# Why does a compound etch at the harmonic mean of its two removal rates?

I am setting up a kinetic model for the wet etching of InP. In my model the phosphorus species leave the surface more slowly than the indium species, each with its own first-order rate constant. I expected the etch rate to be the composition-weighted average of the two constants. But then more indium than phosphorus would dissolve every second, and that cannot go on in a crystal that contains equal numbers of both.

What composition does the surface settle to, what is the etch rate then, and how long does the settling take? Does it matter that the atoms of a compound are ordered rather than mixed at random?

---

## Answer

The surface becomes richer in the slow species until the two species leave in the same ratio as they occur in the bulk. Call them A and B, with rate constants $k_A$ and $k_B$, and let $x$ be the fraction of A in the bulk. The steady fraction of A on the surface and the steady number of atoms removed per site and unit time are

$$\theta_*=\frac{xk_B}{xk_B+(1-x)k_A},\qquad r_*=\frac{1}{x/k_A+(1-x)/k_B}.$$

For a random bulk the surface composition relaxes at the rate $xk_B+(1-x)k_A$. Strict alternation of A and B leaves $\theta_*$ and $r_*$ unchanged and doubles the relaxation rate. Your weighted average is the initial rate of a surface that starts with the bulk composition. Here is the derivation.

### Premises

1. **Columns.** The solid consists of columns normal to the surface, deep enough not to run out. Each column ends in one exposed atom and counts as one surface site. The bulk fraction of A satisfies $0<x<1$, and every atom occupies the same height $h$ in its column.

2. **First-order removal.** In a short time $dt$ an exposed A leaves with probability $k_A\,dt$ and an exposed B with probability $k_B\,dt$. Both constants are positive and independent of time, of the neighbouring columns and of how long the atom has been exposed. Temperature and etchant composition at the surface are held fixed.

3. **No other moves.** Buried atoms do not react, dissolved atoms do not return, and atoms do not change places in the solid.

4. **Independent exposure.** Each removal uncovers the next atom in the column. That atom is A with probability $x$ and B with probability $1-x$, whatever lay above it. Step 5 replaces this premise by one that allows for order.

Let $\theta(t)$ be the probability that a site holds an A, which is also the expected fraction of sites holding A. All rates and amounts below are expectation values per site, and a star marks the steady state.

### Step 1: the balance equation

By premise 2, the removal rates of the two species and their sum are

$$j_A=k_A\theta,\qquad j_B=k_B(1-\theta),\qquad r=j_A+j_B. \tag{1}$$

Each removal shortens a column by $h$, so the mean surface recedes at the velocity $v=hr$.

Four kinds of event can occur at a site. By premise 4, the rate of each is a removal rate multiplied by the probability of the atom uncovered:

| Atom removed | Atom uncovered | Rate per site | Change in exposed A |
|---|---|---|---|
| A | A | $x\,k_A\theta$ | $0$ |
| A | B | $(1-x)\,k_A\theta$ | $-1$ |
| B | A | $x\,k_B(1-\theta)$ | $+1$ |
| B | B | $(1-x)\,k_B(1-\theta)$ | $0$ |

All four remove material, but the first and last leave the surface composition as it was. By premise 3 nothing else changes $\theta$, so the two middle rows give

$$\frac{d\theta}{dt}=xk_B(1-\theta)-(1-x)k_A\theta=xr-j_A. \tag{2}$$

The second form follows by adding and subtracting $xk_A\theta$. It says that A atoms are uncovered at the rate $xr$ and removed at the rate $j_A$. Collecting the terms in $\theta$ gives

$$\frac{d\theta}{dt}=xk_B-D\theta,\qquad D\equiv xk_B+(1-x)k_A>0. \tag{3}$$

The right-hand side is positive at $\theta=0$ and negative at $\theta=1$, so a solution that starts between these values stays between them.

### Step 2: the steady surface composition

Setting $d\theta/dt=0$ in (3) gives a linear equation with the single solution

$$\boxed{\theta_*=\frac{xk_B}{xk_B+(1-x)k_A}},\qquad 1-\theta_*=\frac{(1-x)k_A}{D}. \tag{4}$$

The ratio of the two fractions is

$$\frac{\theta_*}{1-\theta_*}=\frac{x}{1-x}\,\frac{k_B}{k_A},$$

so the surface ratio is the bulk ratio multiplied by the inverse ratio of the rate constants. To find the departure from the bulk composition, use $D-k_B=(1-x)(k_A-k_B)$:

$$x-\theta_*=\frac{x(D-k_B)}{D}=\frac{x(1-x)(k_A-k_B)}{D}. \tag{5}$$

If A is the faster species, this difference is positive: the surface is depleted of A and enriched in B.

Inserting (4) in (1) gives the steady removal rates

$$j_{A*}=x\,\frac{k_Ak_B}{D},\qquad j_{B*}=(1-x)\,\frac{k_Ak_B}{D}.$$

Their ratio is $x/(1-x)$, the bulk ratio, for any positive $k_A$ and $k_B$. This resolves your paradox: the slow species makes up for its smaller rate constant by occupying more of the sites.

### Step 3: the harmonic law

Adding the two steady rates gives $r_*=k_Ak_B/D$. Dividing numerator and denominator by $k_Ak_B$ turns this into

$$\boxed{r_*=\frac{1}{x/k_A+(1-x)/k_B}},\qquad v_*=hr_*. \tag{6}$$

This is the harmonic mean of the two constants, weighted with the bulk fractions.

The reciprocals appear because the atoms of a column leave one after another, so that their waiting times add. By premise 2, an exposed atom with constant $k$ survives for a time $t$ with probability $e^{-kt}$. Its mean waiting time is

$$\int_0^\infty t\,k e^{-kt}\,dt=\frac1k.$$

Follow one column through the removal of $m$ atoms. As $m$ grows, the fraction of A among them tends to $x$. The waiting times are independent and have finite means, so the law of large numbers applies to each species separately. The total time $T_m$ therefore obeys

$$\frac{T_m}{m}\longrightarrow\frac{x}{k_A}+\frac{1-x}{k_B},$$

whose reciprocal is (6). The share of this time during which an A is on top is $(x/k_A)\,r_*=xk_B/D$, which is (4). This second argument uses the proportions of the two species and makes no use of their order.

Two consequences follow from (6). First, both terms in its denominator are positive, so $r_*<k_B/(1-x)$. The rate approaches this ceiling as $k_A\to\infty$ at fixed $k_B$, since each B still has to be removed in its turn. Second, differentiating $\ln r_*=-\ln[x/k_A+(1-x)/k_B]$ gives

$$\frac{\partial\ln r_*}{\partial\ln k_A}=\frac{x}{k_A}\,r_*=\theta_*,\qquad \frac{\partial\ln r_*}{\partial\ln k_B}=1-\theta_*. \tag{7}$$

The sensitivity of the etch rate to each constant thus equals the steady surface fraction of that species.

### Step 4: the approach to the steady state

Since $xk_B=D\theta_*$, equation (3) can be written as $d(\theta-\theta_*)/dt=-D(\theta-\theta_*)$. With the initial value $\theta_0$ its solution is

$$\theta(t)=\theta_*+(\theta_0-\theta_*)e^{-\lambda t},\qquad \boxed{\lambda=D=xk_B+(1-x)k_A}. \tag{8}$$

Because $\lambda>0$, the steady state is reached from every initial composition, with the time constant $\tau=1/\lambda$. Each rate constant in $\lambda$ carries the bulk fraction of the *other* species, because a site changes its identity when the atom uncovered differs from the atom removed.

By (1), $r=k_B+(k_A-k_B)\theta$, so the rate relaxes with the same exponential. Take a surface that starts with the bulk composition, $\theta_0=x$. Its initial rate is the weighted average you expected, $r(0)=xk_A+(1-x)k_B$. Equations (5) and (8) then give

$$r(t)=r_*+\frac{x(1-x)(k_A-k_B)^2}{D}\,e^{-\lambda t}. \tag{9}$$

For $k_A\ne k_B$ the last term is positive, so the rate falls monotonically from the arithmetic mean to the harmonic mean. Integrating (9) from $0$ to $t$ gives the number of atoms removed per site:

$$n(t)=r_*t+\Delta n\left(1-e^{-\lambda t}\right),\qquad \Delta n=\frac{x(1-x)(k_A-k_B)^2}{D\lambda}. \tag{10}$$

At long times the etched depth $hn(t)$ approaches a straight line of slope $v_*$ and intercept $h\,\Delta n$.

For the composition of the dissolved material, let $n_A(t)=\int_0^t j_A\,dt'$. Integrating the second form of (2) yields

$$n_A(t)-x\,n(t)=\theta_0-\theta(t). \tag{11}$$

The excess of A in solution equals what the surface layer has lost, and it cannot exceed one atom per site. Since $n$ grows without bound, $n_A/n$ tends to $x$.

### Step 5: an ordered bulk

Replace premise 4 by the rule that the identity of the next atom depends on the atom just removed and on no earlier one, so that each column is a Markov chain. Let $p>0$ be the probability of finding B beneath A, and $q>0$ that of finding A beneath B.

Going down a column, changes from A to B and from B to A alternate, so their numbers differ by at most one. Their frequencies per atom in a long column are therefore equal: $xp=(1-x)q$. This relation leaves one free parameter $g$:

$$p=g(1-x),\qquad q=gx.$$

Here $g$ is the frequency of unlike neighbouring pairs in a column divided by its value in a random column. Premise 4 is the case $g=1$.

The two middle rows of the event table now have the rates $pk_A\theta$ and $qk_B(1-\theta)$, so

$$\frac{d\theta}{dt}=qk_B(1-\theta)-pk_A\theta=g\,(xk_B-D\theta). \tag{12}$$

This is (3) multiplied by $g$. The zero of the right-hand side does not move, so (4) to (7) stand unchanged. The time dependences (8) to (10) hold with

$$\lambda=gD=g\,[xk_B+(1-x)k_A],$$

and the right-hand side of (11) is divided by $g$.

Strict alternation means $p=q=1$, which requires $x=1/2$ and $g=2$. In that case

$$\theta_*=\frac{k_B}{k_A+k_B},\qquad r_*=\frac{2k_Ak_B}{k_A+k_B},\qquad \lambda=k_A+k_B. \tag{13}$$

The relaxation is twice as fast as in a random solid of the same composition, because every removal now changes the identity of the site, whereas in the random solid half of them do. These results hold under premises 1 to 3 together with the Markov rule.

### Numerical illustration: InP with slow phosphorus removal

Model InP by columns in which A = In and B = P are assumed to alternate, so that $x=1/2$ and the assumed value of $g$ is 2. Take the assumed rate constants $k_{\mathrm{In}}$ = 20 s⁻¹ and $k_{\mathrm P}$ = 1 s⁻¹ and an assumed height per atom of $h$ = 0.15 nm. The numbers that follow rest on these parameters and belong to the model. Let half of the columns start with In on top, so that $\theta_0=1/2$.

From (13), the steady surface has an indium fraction of 0.0476 and a phosphorus fraction of 0.952. The steady removal rate is $r_*$ = 1.90 atoms per site per second, which gives $v_*$ = 0.286 nm/s. The arithmetic mean, 10.5 s⁻¹, is larger than $r_*$ by a factor of 5.51.

The composition relaxes with $\lambda$ = 21 s⁻¹, or $\tau$ = 47.6 ms. A random bulk with the same constants would have $\tau$ = 95.2 ms. Equations (1), (8) and (9) give the course of the transient for the alternating columns:

| Time | In fraction of surface, $\theta$ | In share of outflow, $j_A/r$ | Velocity $v$ (nm/s) |
|---|---|---|---|
| $0$ | 0.500 | 0.952 | 1.575 |
| $\tau$ | 0.214 | 0.845 | 0.760 |
| $3\tau$ | 0.070 | 0.601 | 0.350 |
| steady state | 0.048 | 0.500 | 0.286 |

By (10), the transient removes an extra $\Delta n$ = 0.409 atoms per site, equivalent to a depth of 0.0614 nm. By (11) with its right-hand side divided by $g=2$, the dissolved indium ends up ahead of the dissolved phosphorus by $\theta_0-\theta_*$ = 0.452 atoms per site.

Phosphorus holds most of the sites, so by (7) the etch rate is more sensitive to its constant. According to (6), doubling $k_{\mathrm{In}}$ raises the steady rate by 2.44 %, whereas doubling $k_{\mathrm P}$ raises it by 90.9 %. At the assumed $k_{\mathrm P}$, no increase of $k_{\mathrm{In}}$ can lift the steady velocity above $2hk_{\mathrm P}$ = 0.300 nm/s.

As $k_{\mathrm{In}}$ is varied in the figure, with $k_{\mathrm P}$ = 1 s⁻¹ and $x=\theta_0=1/2$ held fixed, the initial rate $r(0)$ and the steady rate $r_*$ coincide only at $k_{\mathrm{In}}=k_{\mathrm P}$. Beyond that point the arithmetic mean keeps growing, while the harmonic mean levels off toward the ceiling $2k_{\mathrm P}$ set by phosphorus removal. At the assumed $k_{\mathrm{In}}$ = 20 s⁻¹, the steady rate has already reached 95.2 % of this ceiling.

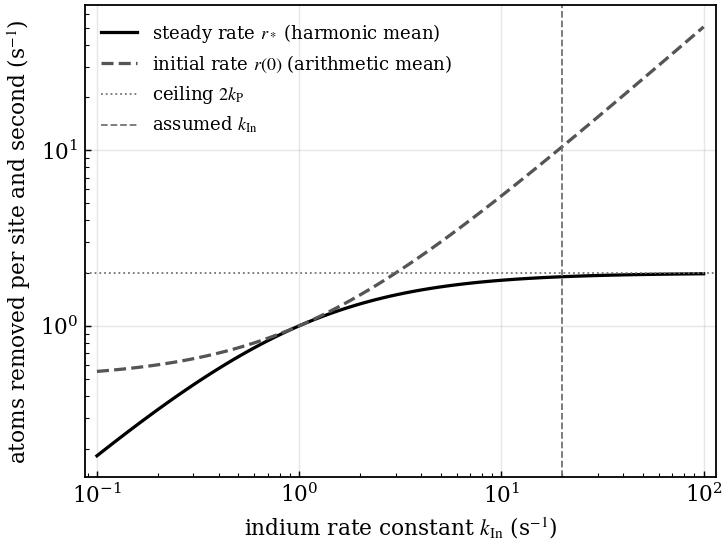

